## Quarter-power oxide growth when O atoms recombine in pairs

**The claim.** Oxygen atoms enter a silicon oxide film of thickness $X$, diffuse towards the silicon, and recombine on the way. If the supply at the outer surface is strong, the flux reaching the silicon is

$$J=\frac{G D^2}{kX^3},\qquad G=\frac{1}{36}\,B\!\left(\tfrac13,\tfrac16\right)^3,$$

with $B$ the beta function. From negligible initial thickness the film then grows as $X^4=4G\,D^2t/(kN)$. Numerically $G=$ 16.5 and $4G=$ 66.2.

**Premises and symbols.**

- $C$ is the number of dissolved O atoms per volume. Transport is one-dimensional diffusion with a constant coefficient $D$.
- O + O → O₂ occurs at $kC^2$ events per volume and time, with constant $k$. The O₂ formed neither oxidises silicon nor dissociates again.
- The interface is a perfect sink: $C=0$ there, and each arriving atom is built into new oxide.
- The outer surface holds a constant concentration $C_s$. "Strong supply" means the limit $C_s\to\infty$.
- $N$ is the number of O atoms built in per volume of oxide. Arriving O atoms are the sole oxidant.
- The concentration profile is steady at each thickness.

### Comment 1: where the factor 2 enters

Let $y$ be the distance from the interface into the oxide. The flux towards the interface is $D\,C'(y)$. A slice between $y$ and $y+dy$ receives $D\,C'(y+dy)$ and passes on $D\,C'(y)$. The difference is what recombination removes. Each event removes two atoms, so

$$D\,C''=2kC^2,\qquad C(0)=0,\quad C'(0)=\frac JD,\quad C(X)=C_s .$$

If a rate constant $\kappa$ is instead defined by an atom loss rate $\kappa C^2$, then $\kappa=2k$. The flux law becomes $J=2G\,D^2/(\kappa X^3)$, with $2G=$ 33.1. The convention must therefore accompany the coefficient.

### Comment 2: how a nonlinear equation yields to two integrations

Multiply the balance by $C'$. Both sides become derivatives:

$$\frac{d}{dy}\left(\frac D2 C'^2\right)=\frac{d}{dy}\left(\frac{2k}{3}C^3\right).$$

Integrate from the interface, where $C=0$ and $C'=J/D$:

$$C'^2=\frac{J^2}{D^2}+\frac{4k}{3D}C^3 .$$

The positive root applies, because $C'(0)>0$ and $C''\ge0$ keep $C'$ positive. Separating variables gives

$$X=\int_0^{C_s}\frac{dC}{\sqrt{J^2/D^2+4kC^3/(3D)}} .$$

This relation fixes $J$. At given $C_s$ its right side falls steadily as $J$ rises, from infinity at $J\to0$ to zero at $J\to\infty$. Each thickness thus has one flux.

### Comment 3: why an infinite surface concentration gives a finite flux

For large $C$ the integrand falls as $C^{-3/2}$, so the integral converges as $C_s\to\infty$. To evaluate it, set

$$C=C_*u,\qquad C_*^3=\frac{3J^2}{4kD}.$$

The square root becomes $(J/D)\sqrt{1+u^3}$, and

$$X=\frac{DC_*}{J}\,I,\qquad I=\int_0^\infty\frac{du}{\sqrt{1+u^3}} .$$

With $s=u^3$ and $du=\tfrac13 s^{-2/3}ds$,

$$I=\frac13\int_0^\infty s^{-2/3}(1+s)^{-1/2}\,ds=\frac13B\!\left(\tfrac13,\tfrac16\right).$$

The last step uses $B(a,b)=\int_0^\infty s^{a-1}(1+s)^{-a-b}ds$ with $a=\tfrac13$ and $a+b=\tfrac12$. Its value is $I=$ 2.80. Cubing the expression for $X$ gives

$$X^3=\frac{D^3}{J^3}\,\frac{3J^2}{4kD}\,I^3=\frac{3I^3}{4}\,\frac{D^2}{kJ}.$$

Hence $J=GD^2/(kX^3)$ with $G=\tfrac34I^3$, which is the stated beta-function form.

### Comment 4: how strong a supply must be

A finite $C_s$ cuts off the part of the integral above $C_s$. Dropping $J^2/D^2$ under the root makes the integrand larger, so the missing part is smaller than

$$\int_{C_s}^{\infty}\sqrt{\frac{3D}{4k}}\;C^{-3/2}\,dC=\sqrt{\frac{3D}{kC_s}}\equiv\delta .$$

The complete integral equals $(GD^2/kJ)^{1/3}$ by Comment 3. It therefore lies between $X$ and $X+\delta$, which means

$$\frac{GD^2}{k(X+\delta)^3}<J<\frac{GD^2}{kX^3}.$$

The condition for strong supply is $\delta\ll X$, or $C_s\gg3D/(kX^2)$. As $\delta/X\to0$ the two bounds merge and $C_s$ drops out.

The length $\delta$ also has a direct meaning. With $x=X-y$ measured from the outer surface, the function

$$C=\frac{3D}{k(x+\delta)^2}$$

satisfies $D\,C''=2kC^2$ and equals $C_s$ at $x=0$. So $\delta$ is the length over which recombination thins out a dense supply in a film of unlimited depth.

### Comment 5: what happens to the additional atoms

The first integral, taken at the outer surface, gives the net flux $S$ that the beam must deliver:

$$S^2=J^2+\frac{4kD}{3}C_s^3 .$$

Thus $S$ grows without bound as $C_s\to\infty$, while $J$ stays below $GD^2/(kX^3)$. The difference $S-J$ is lost by recombination inside the film.

### Comment 6: from inverse cube to quarter power

Each built-in atom accounts for a volume $1/N$ of oxide, so $N\,dX/dt=J$. In the strong-supply limit

$$X^3\,\frac{dX}{dt}=\frac{GD^2}{kN}.$$

Integrating from $X_0$ at $t=0$ gives

$$X^4-X_0^4=\frac{4G\,D^2t}{kN}.$$

When $X_0^4\ll X^4$ this reduces to

$$\boxed{X^4=\frac{4G\,D^2t}{kN}}$$

For finite $C_s$, put the flux bounds of Comment 4 into $dt=N\,dX/J$ and integrate:

$$\frac{kN\,(X^4-X_0^4)}{4GD^2}<t<\frac{kN\left[(X+\delta)^4-(X_0+\delta)^4\right]}{4GD^2}.$$

### Comment 7: what the steady profile presupposes

Let the oxide be at rest relative to its outer surface. The time-dependent balance is then $\partial C/\partial t=D\,\partial^2C/\partial x^2-2kC^2$. In the strong-supply limit the steady profile has the form

$$C=\frac{D}{kX^2}\,f(\xi),\qquad \xi=\frac xX .$$

As $X$ grows, this form has the time derivative

$$\frac{\partial C}{\partial t}=-\frac{D}{kX^3}\frac{dX}{dt}\,(2f+\xi f').$$

Inserting it and multiplying by $kX^4/D^2$ gives

$$f''-2f^2=-\varepsilon\,(2f+\xi f'),\qquad \varepsilon=\frac XD\frac{dX}{dt}=\frac{GD}{kNX^2}.$$

The steady balance is the limit $\varepsilon\to0$. Since $\varepsilon$ falls as $X$ rises, a small value at $X_0$ stays small throughout later growth.

### Illustration: an intense O-atom beam on a thin oxide

A model oxide of 3 nm at 500 °C receives the beam and grows to 4 nm. The assumed parameters at this temperature are:

| Assumed quantity | Value |
|---|---|
| $D$ | 10⁻¹⁴ cm² s⁻¹ |
| $k$ | 10⁻²⁰ cm³ s⁻¹ |
| $N$ | 4.4 × 10²² cm⁻³ |
| $C_s$ | 4 × 10²¹ cm⁻³ |

**Premises.** The supply length is $\delta=$ 0.274 nm, less than a tenth of the initial thickness. The steadiness parameter at the start is $\varepsilon=$ 0.00418.

**Flux.** The strong-supply law gives $J=$ 6.13 × 10¹² cm⁻² s⁻¹ at the initial thickness. The finite-supply lower bound is 4.71 × 10¹² cm⁻² s⁻¹. The corresponding growth rates, $J/N$, are 0.00139 and 0.00107 nm s⁻¹. By Comment 5 the beam must deliver a net flux above 2.92 × 10¹⁵ cm⁻² s⁻¹, which is more than ten times the flux reaching the silicon.

The surface concentration $C_s$ is varied in the plot, with the thickness held at 3 nm and $D$ and $k$ as in the table. The full flux, from the integral of Comment 2, rises with $C_s$ and levels off towards the strong-supply law. At the assumed $C_s$ it nearly coincides with the lower bound, which falls clearly below it only for a weak supply.

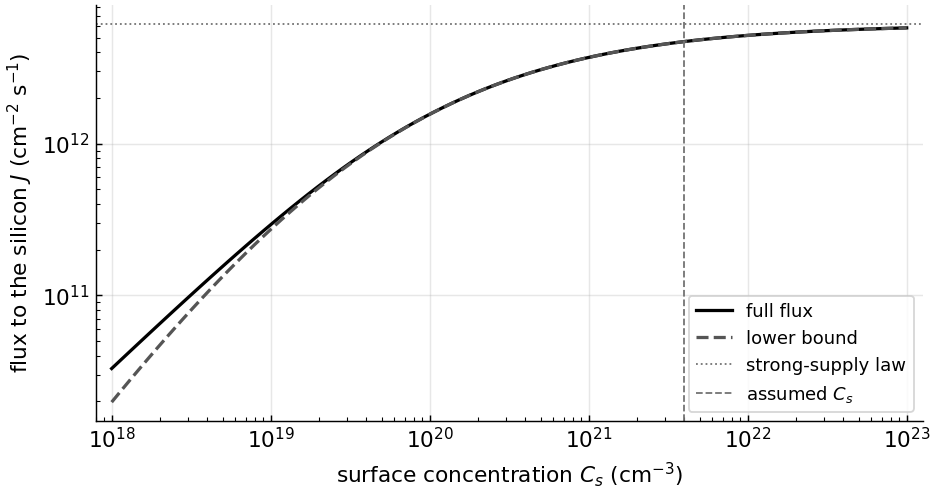

**Time.** The strong-supply law with $X_0$ retained gives $t=$ 1160 s. With the assumed $C_s$, the time lies between this value and 1450 s. Dropping $X_0^4$ would give 1700 s, larger than the strong-supply time by the factor 1.46. The initial thickness is therefore not negligible in this step, and the form with $X^4-X_0^4$ is the one to use.